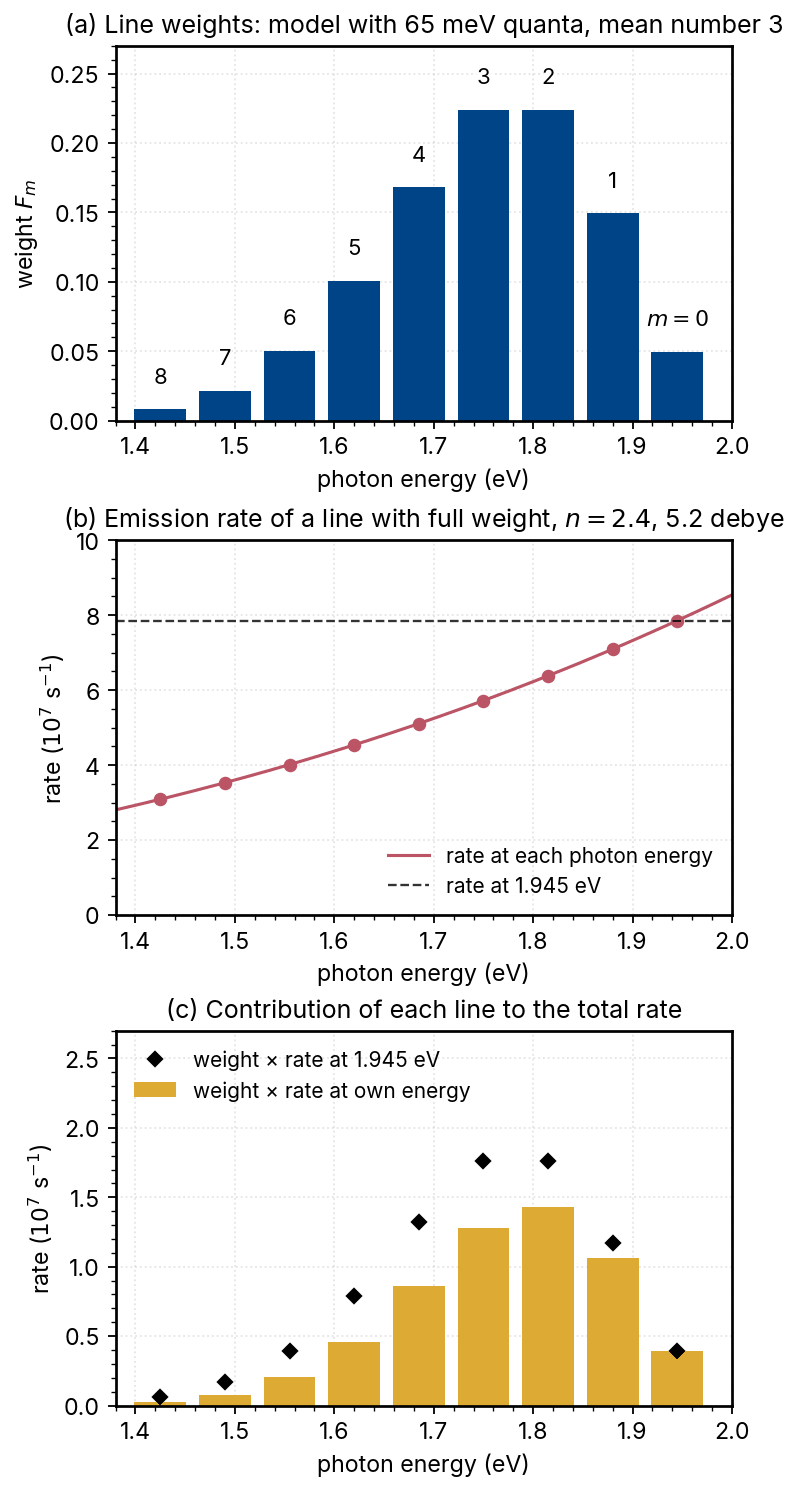

**Proposal:** record the emission spectrum of the emitter in calibrated photon counts, from 1.95 down to 1.4 eV, before using its decay time to judge its transition dipole. The figure shows why the spectrum must come first, and how good it has to be.

**What has to be known: the weights.** Panel (a) models an emitter that leaves $m$ vibrational quanta behind when it emits. The weight $F_m$ is the share of the squared dipole that belongs to line $m$. The single vibrational energy and the mean number of quanta are model inputs; a real sideband will have more structure. Only about 5% of the weight lies at $m=0$, so the decay is mostly decided by the other lines.

**Why weights are not yet rates.** Panel (b) gives each line the rate it would have if it carried all the weight. For a fixed dipole and refractive index this rate grows as the cube of the photon energy $E$. The dashed line is what one gets by treating all emission as if it occurred at 1.945 eV, and it corresponds to a lifetime of 12.7 ns.

**What the spectrum will show.** Panel (c) multiplies the two. Compare the bars for $m=2$ and $m=3$ in (a) with the same pair in (c): the cube has changed their relation. A photon-count spectrum has the shape of (c), whereas the weights are those of (a).

The yellow bars add up to about $5.8\times10^7\ \mathrm{s^{-1}}$, a radiative lifetime of about 17 ns. Now find the point in (b) that lies almost at this height. Its $m$ is the mean number of quanta, so the total rate is set mainly by the mean energy of the weights. The slight excess of the sum comes from the upward curvature of the cube.

**Measurement**

1. Cool the sample until $k_BT$ is far below 65 meV, so that emission starts from the lowest vibrational level.
2. Correct the detector response and record the photon counts $C_i$ in bins at energies $E_i$. Only the relative calibration matters.
3. Divide each count by $E_i^3$ and normalize to obtain the weights. With $E_0=1.945$ eV, the factor by which the sideband changes the radiative rate is

$$R=\frac{\sum_i C_i}{\sum_i C_i\,(E_0/E_i)^3}.$$

The dipole has dropped out. This holds if the dipole doesn't depend on the nuclear positions and the index is constant over the band; a known variation $n(E)$ can be included by dividing by $n(E)E^3$ instead.

**How far to the red?** Suppose the detector stops at 1.6 eV. The three leftmost bars are lost: about 0.08 of the weight in (a), but only $0.3\times10^7\ \mathrm{s^{-1}}$ in (c). Renormalizing what remains gives $(5.8-0.3)/(1-0.08)\approx6.0$ in the same units, about 3% too fast. The faint tail therefore needs a good background subtraction.

**A test of the analysis.** In (c), the $m=0$ line supplies $0.39/5.8\approx0.067$ of the photons. Inserting this fraction directly into the model's relation $F_0=e^{-S}$, where $S$ is the mean number of quanta, gives $S\approx2.7$. The analysis must recover the input value, 3, when fed with the yellow bars. If it returns 2.7, the division by $E^3$ has been left out.

**What the result will decide.** Next, measure the decay time and the quantum yield, the fraction of excitations that end in a photon. Suppose that $R$ agrees with the model and the decay time is 12 ns, a total rate of $8.3\times10^7\ \mathrm{s^{-1}}$. Two simple explanations then predict different yields:

| Explanation | Quantum yield |
|---|---|
| Dipole of 5.2 debye, plus non-radiative decay at $2.5\times10^7\ \mathrm{s^{-1}}$ | about 0.70 |
| Purely radiative decay, with a dipole of about 6.2 debye | 1 |

A yield near 1 would still leave one ambiguity. The rates drawn assume that the macroscopic field acts on the emitter, and a stronger local field would speed up emission just as a larger dipole does. In that case the next task is a calculation of the dipole that states which field it refers to.